# Dopant transient in continuously fed Czochralski growth

**Problem.** A silicon crystal is pulled from a doped melt while feedstock is added at the rate that keeps the melt mass constant. Derive the dopant concentration in the crystal as a function of the crystallised mass. Find the condition for a uniform crystal, the mass needed for the transient to decay, and the effect of a mismatch between the feed rate and the growth rate. Evaluate the results for a model of indium-doped silicon.

## 1. Conventions and premises

Every concentration is a mass fraction: the mass of dopant divided by the total mass, host plus dopant, of the material that contains it. The masses below are likewise total masses. Growth and feeding start at time $t=0$.

| Symbol | Meaning |
|---|---|
| $m$ | mass crystallised since $t=0$ |
| $m_f$ | mass fed into the melt since $t=0$ |
| $M$ | mass of the melt |
| $C_L(m)$ | concentration in the melt |
| $C_0$ | initial concentration in the melt, $C_L(0)$ |
| $C_f$ | concentration in the feed |
| $C_s(m)$ | concentration in the slice that solidifies when the crystallised mass is $m$ |
| $k$ | segregation coefficient, a ratio of mass fractions |

The premises are the following.

- **P1, complete mixing.** The melt has a single concentration $C_L$ throughout, up to the growth interface. Feed melts and mixes as it is added.
- **P2, constant segregation.** The solid forms with $C_s=kC_L$, where $k>0$ is the same for all melt concentrations and growth rates of the run.
- **P3, no other source or sink.** Matter enters the melt through the feed and leaves it through the growth interface. There is no evaporation, no exchange with the crucible and no precipitation of a second phase.
- **P4, frozen-in profile.** The crystal grows without remelting, $dm/dt>0$, and the dopant does not diffuse in the solid.
- **P5, constant feed composition.** $C_f$ does not change during the run.
- **P6, constant melt mass.** $M$ does not change during the run.

By P4 each slice keeps the concentration with which it formed. The function $C_s(m)$ is therefore also the axial profile of the finished crystal, with $m$ measured from the seed end.

## 2. Mass balances

**Step 1: total mass.** In a time $dt$ the melt gains the mass $dm_f$ from the feed and loses the mass $dm$ to the crystal. By P3 there is no further term, so

$$\frac{dM}{dt}=\frac{dm_f}{dt}-\frac{dm}{dt}. \tag{1}$$

**Step 2: dopant mass.** By P1 the melt holds the dopant mass $MC_L$. The feed brings in $C_f\,dm_f$ and the new solid takes out $C_s\,dm$. By P4 nothing returns from the crystal, and by P3 nothing leaves in another way. Hence

$$\frac{d(MC_L)}{dt}=C_f\frac{dm_f}{dt}-C_s\frac{dm}{dt}. \tag{2}$$

**Step 3: change of variable.** Since $dm/dt>0$, the mass $m$ increases strictly with time and can replace it as the independent variable. Divide (1) and (2) by $dm/dt$, define the feed ratio $r=dm_f/dm$, and insert $C_s=kC_L$ from P2:

$$\frac{dM}{dm}=r-1,\qquad \frac{d(MC_L)}{dm}=rC_f-kC_L. \tag{3}$$

**Step 4: equation for the concentration.** The product rule and the first of equations (3) give

$$\frac{d(MC_L)}{dm}=M\frac{dC_L}{dm}+(r-1)C_L.$$

Equate this to the right side of the second of equations (3) and collect terms:

$$M\frac{dC_L}{dm}=r\,(C_f-C_L)+(1-k)\,C_L. \tag{4}$$

The first term on the right describes mixing with the feed, which draws the melt concentration towards $C_f$. The second describes segregation: for $k<1$ the solid takes up less dopant than the liquid from which it forms, and the difference stays in the melt.

**Step 5: constant melt mass.** By P6, $dM/dm=0$, so (3) requires $r=1$. The terms $-C_L$ and $+C_L$ in (4) then cancel, leaving

$$M\frac{dC_L}{dm}=C_f-kC_L,\qquad C_L(0)=C_0. \tag{5}$$

Time does not appear in (5). Within the premises, the profile $C_s(m)$ is thus independent of the growth rate and of its variation during the run.

## 3. Integration

**Step 6: integrating factor.** By P2, P5 and P6, equation (5) is linear with constant coefficients. Move $kC_L$ to the left and multiply by $e^{km/M}/M$:

$$e^{km/M}\frac{dC_L}{dm}+\frac{k}{M}\,e^{km/M}C_L=\frac{C_f}{M}\,e^{km/M}.$$

The left side is the derivative of a product, so

$$\frac{d}{dm}\left(C_L\,e^{km/M}\right)=\frac{C_f}{M}\,e^{km/M}. \tag{6}$$

**Step 7: initial condition.** Integrate (6) from $0$ to $m$ and use $C_L(0)=C_0$:

$$C_L\,e^{km/M}-C_0=\frac{C_f}{k}\left(e^{km/M}-1\right).$$

Solving for the melt concentration gives

$$C_L(m)=\frac{C_f}{k}+\left(C_0-\frac{C_f}{k}\right)e^{-km/M}. \tag{7}$$

Every solution of (5) satisfies (6) and hence (7). The solution is therefore unique.

**Step 8: concentration in the crystal.** By P2, multiply (7) by $k$:

$$\boxed{\,C_s(m)=C_f+\left(kC_0-C_f\right)\exp\!\left(-\frac{km}{M}\right)\,} \tag{8}$$

This is the required result, valid under P1 to P6. With the characteristic mass $m_*=M/k$ it can be written as a weighted mean,

$$C_s=w\,kC_0+(1-w)\,C_f,\qquad w=e^{-m/m_*}. \tag{9}$$

Because $0<w\le 1$, the crystal concentration lies between $kC_0$ and $C_f$, and the melt concentration lies between $C_0$ and $C_f/k$. For (8) to apply to a run of unlimited length, P2 and P3 must hold over this whole interval of melt concentrations.

## 4. Checks on the result

**End values.** At $m=0$, equation (8) gives $C_s=kC_0$, as P2 demands for the first solid. For $m\to\infty$ it gives $C_s\to C_f$, whatever the value of $k$. In this steady state the crystal removes dopant as fast as the feed supplies it, and the melt stands at $C_f/k$.

**Conservation of dopant.** The dopant mass in the crystal is the integral of (8):

$$S(m)=\int_0^m C_s(m')\,dm'=C_f\,m+M\left(C_0-\frac{C_f}{k}\right)(1-w). \tag{10}$$

From (7), the dopant mass in the melt has changed by

$$M\,(C_L-C_0)=-M\left(C_0-\frac{C_f}{k}\right)(1-w). \tag{11}$$

The sum of (10) and (11) is $C_f\,m$, which is the dopant mass supplied by the feed.

**Meaning of the characteristic mass.** The melt holds the dopant mass $MC_L$, and the growth of $dm$ removes $kC_L\,dm$, a fraction $k\,dm/M$ of it. By P1 this fraction applies equally to the dopant of the initial charge, of which the part $w$ therefore remains after the mass $m$ has grown. The mean mass crystallised before an atom of that dopant leaves the melt is

$$\int_0^\infty m\,\frac{k}{M}\,e^{-km/M}\,dm=\frac{M}{k}=m_*.$$

For $k<1$ the transient thus extends over more than one melt mass, by the factor $1/k$.

## 5. Consequences

### Uniform crystal

Differentiating (8) gives

$$\frac{dC_s}{dm}=\frac{k}{M}\left(C_f-kC_0\right)e^{-km/M}. \tag{12}$$

The exponential is positive, so the profile rises monotonically if $kC_0<C_f$ and falls monotonically if $kC_0>C_f$. A necessary and sufficient condition for a uniform crystal is $kC_0=C_f$. For a target concentration $C_t$, the feed and the initial charge must therefore be

$$C_f=C_t,\qquad C_0=\frac{C_t}{k}. \tag{13}$$

We call this the matched start.

### Settling mass

Let $C_f>0$ and choose a relative tolerance $\varepsilon$ with $0<\varepsilon<1$. By (8), the requirement $|C_s-C_f|\le\varepsilon C_f$ reads

$$|kC_0-C_f|\,e^{-km/M}\le\varepsilon C_f.$$

If the first solid already meets it, so does all later solid. Otherwise, taking logarithms shows that it is met for $m\ge m_\varepsilon$, where

$$m_\varepsilon=\frac{M}{k}\,\ln\frac{|kC_0-C_f|}{\varepsilon\,C_f}. \tag{14}$$

### Undoped feed

For $C_f=0$, equation (8) reduces to $C_s=kC_0\,e^{-km/M}$. The concentration falls to the fraction $1-\varepsilon$ of its initial value at the mass

$$m_u=\frac{M}{k}\,\ln\frac{1}{1-\varepsilon}. \tag{15}$$

### Runs shorter than the characteristic mass

Put $y=km/M$. Subtracting $C_s(0)=kC_0$ from (8) gives

$$C_s(m)-C_s(0)=\left(C_f-kC_0\right)\left(1-e^{-y}\right). \tag{16}$$

For $s\ge0$ the inequalities $1-s\le e^{-s}\le1$ hold, the first because a convex function lies above its tangent. Integrating them from $0$ to $y$ yields

$$y-\frac{y^2}{2}\le 1-e^{-y}\le y. \tag{17}$$

The straight line $C_s\approx kC_0+(C_f-kC_0)\,y$ therefore represents (8) with an error of at most $|C_f-kC_0|\,y^2/2$.

Now let the charge and the feed deviate from the matched start by the relative errors $a$ and $b$, so that $C_0=(1+a)\,C_t/k$ and $C_f=(1+b)\,C_t$. Substitution in (9) gives

$$\frac{C_s}{C_t}-1=a\,e^{-y}+b\left(1-e^{-y}\right). \tag{18}$$

By (17), the feed error enters with a weight of at most $y$, and the charge error with a weight of at least $1-y$.

## 6. Unequal feed and growth rates

To find what P6 contributes, keep P1 to P5 and take a constant feed ratio $r=1+\delta$, with $\delta\ge-1$. By (3) the melt mass is $M_0+\delta m$, where $M_0$ is its initial value; the run is restricted to masses $m$ for which it is positive. Equation (4) becomes

$$(M_0+\delta m)\frac{dC_L}{dm}=(1+\delta)\,C_f-(k+\delta)\,C_L. \tag{19}$$

For $\delta\ne0$ and $\delta\ne-k$, define the constant $B=(1+\delta)C_f/(k+\delta)$, which may have either sign. The difference $D=C_L-B$ obeys

$$\frac{dD}{dm}=-\frac{k+\delta}{M_0+\delta m}\,D.$$

By the product rule, $D\,(1+\delta m/M_0)^{(k+\delta)/\delta}$ then has zero derivative and keeps its initial value $C_0-B$. With $C_s=kC_L$ it follows that

$$C_s=kB+k\,(C_0-B)\left(1+\frac{\delta m}{M_0}\right)^{-(k+\delta)/\delta}. \tag{20}$$

**Constant mass.** As $\delta\to0$, the constant $B$ tends to $C_f/k$, and the logarithm of the power in (20) tends to $-km/M_0$. Equation (8) is recovered.

**No feed.** For $\delta=-1$ and $k<1$ we have $B=0$, and (20) becomes the Scheil equation of batch growth,

$$C_s=kC_0\left(1-\frac{m}{M_0}\right)^{k-1}. \tag{21}$$

Setting this equal to $(1+\varepsilon)\,kC_0$ shows that a batch crystal exceeds its initial concentration by the fraction $\varepsilon$ at

$$m_b=M_0\left[1-(1+\varepsilon)^{-1/(1-k)}\right]. \tag{22}$$

**Drift from a matched start.** Insert $C_f=kC_0$ in (19) at $m=0$. The right side becomes $-\delta(1-k)C_0$, and since $C_s$ is proportional to $C_L$,

$$\left.\frac{1}{C_s}\frac{dC_s}{dm}\right|_{m=0}=-\frac{\delta\,(1-k)}{M_0}. \tag{23}$$

For $k<1$, underfeeding makes the concentration rise and overfeeding makes it fall. By (12), undoped feed at constant melt mass gives the relative slope $-k/M_0$. A feed excess $\delta=k/(1-k)$ therefore produces the same initial drift as leaving all the dopant out of the feed.

## 7. Numerical illustration: indium in silicon

Take a model of indium in silicon with an assumed segregation coefficient $k=$ 0.0004. The model obeys P1 to P5, including the absence of evaporation, and all the following results are the model's. The melt mass is 100 kg at the start, and the run crystallises $m_1=$ 300 kg. The target is $C_t=$ 1.0 ppm by mass, with a tolerance $\varepsilon$ of 5 %.

**Scales.** The characteristic mass is $m_*=M/k=$ 2.50 × 10⁵ kg. At the end of the run $y=km_1/M=$ 0.00120, so the weight of the feed in (9) has reached $1-w=$ 0.120 %.

**Matched start.** By (13) the melt must be charged to $C_0=$ 2500 ppm, which corresponds to 250 g of indium. During the whole run the feed supplies 0.300 g, and the crystal takes up the same amount.

**Profiles.** Cases A to D have constant melt mass and follow from (8). Case E has the matched concentrations but a feed rate 1 % below the growth rate, and follows from (20).

| Case | $C_0$ (ppm) | $C_f$ (ppm) | $C_s(0)$ (ppm) | $C_s(m_1)$ (ppm) |
|---|---|---|---|---|
| A: matched start | 2500 | 1.0 | 1.00000 | 1.00000 |
| B: melt charged with feed material | 1.0 | 1.0 | 0.00040 | 0.00160 |
| C: undoped feed | 2500 | 0 | 1.00000 | 0.99880 |
| D: charge 10 % too low | 2250 | 1.0 | 0.90000 | 0.90012 |
| E: underfed melt | 2500 | 1.0 | 1.00000 | 1.03090 |

Each profile is constant or monotonic, so its two end values bound it.

The profiles of cases A to D stay close to their starting values $kC_0$ throughout the run, and only on the scale of $m_*=$ 2.50 × 10⁵ kg do B and D rise to the target while C decays towards zero. The curves show (8) for $k=$ 0.0004 and $M=$ 100 kg on a logarithmic mass axis, continued far beyond the end of the run at $m_1=$ 300 kg. The horizontal line at $(1-\varepsilon)\,C_t$ marks the lower edge of the tolerance band.

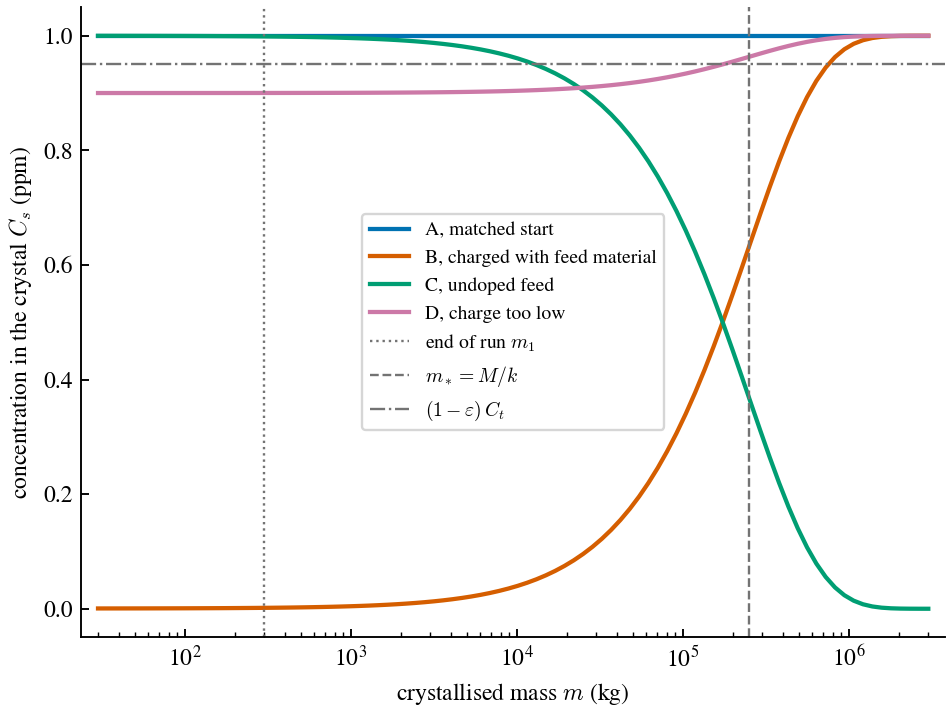

In case B the crystal stays below one hundredth of the target. By (10) it takes up an amount of indium equal to 0.100 % of that fed, while the melt concentration rises to 4.00 ppm. By (14), entering the tolerance band would require 7.49 × 10⁵ kg of crystal.

In case C the concentration falls by 0.120 % over the run and stays within tolerance. By (15) it would leave the band at 1.28 × 10⁴ kg. With the same charge and no feed at all, (22) puts the limit at 4.76 kg.

In case D the whole crystal is out of tolerance. Although the feed has the target composition, (14) gives a settling mass of 1.73 × 10⁵ kg, which is 578 times the mass of the run.

In case E the melt shrinks by 3 kg and the concentration rises by 3.09 %. This is within tolerance, but it is 25.8 times the size of the change in case C. By (23), a feed excess of 0.0400 % already gives the same initial drift as undoped feed. In this model run, an error of 1 % in the feed rate thus shifts the indium concentration more than omitting the indium from the feed altogether.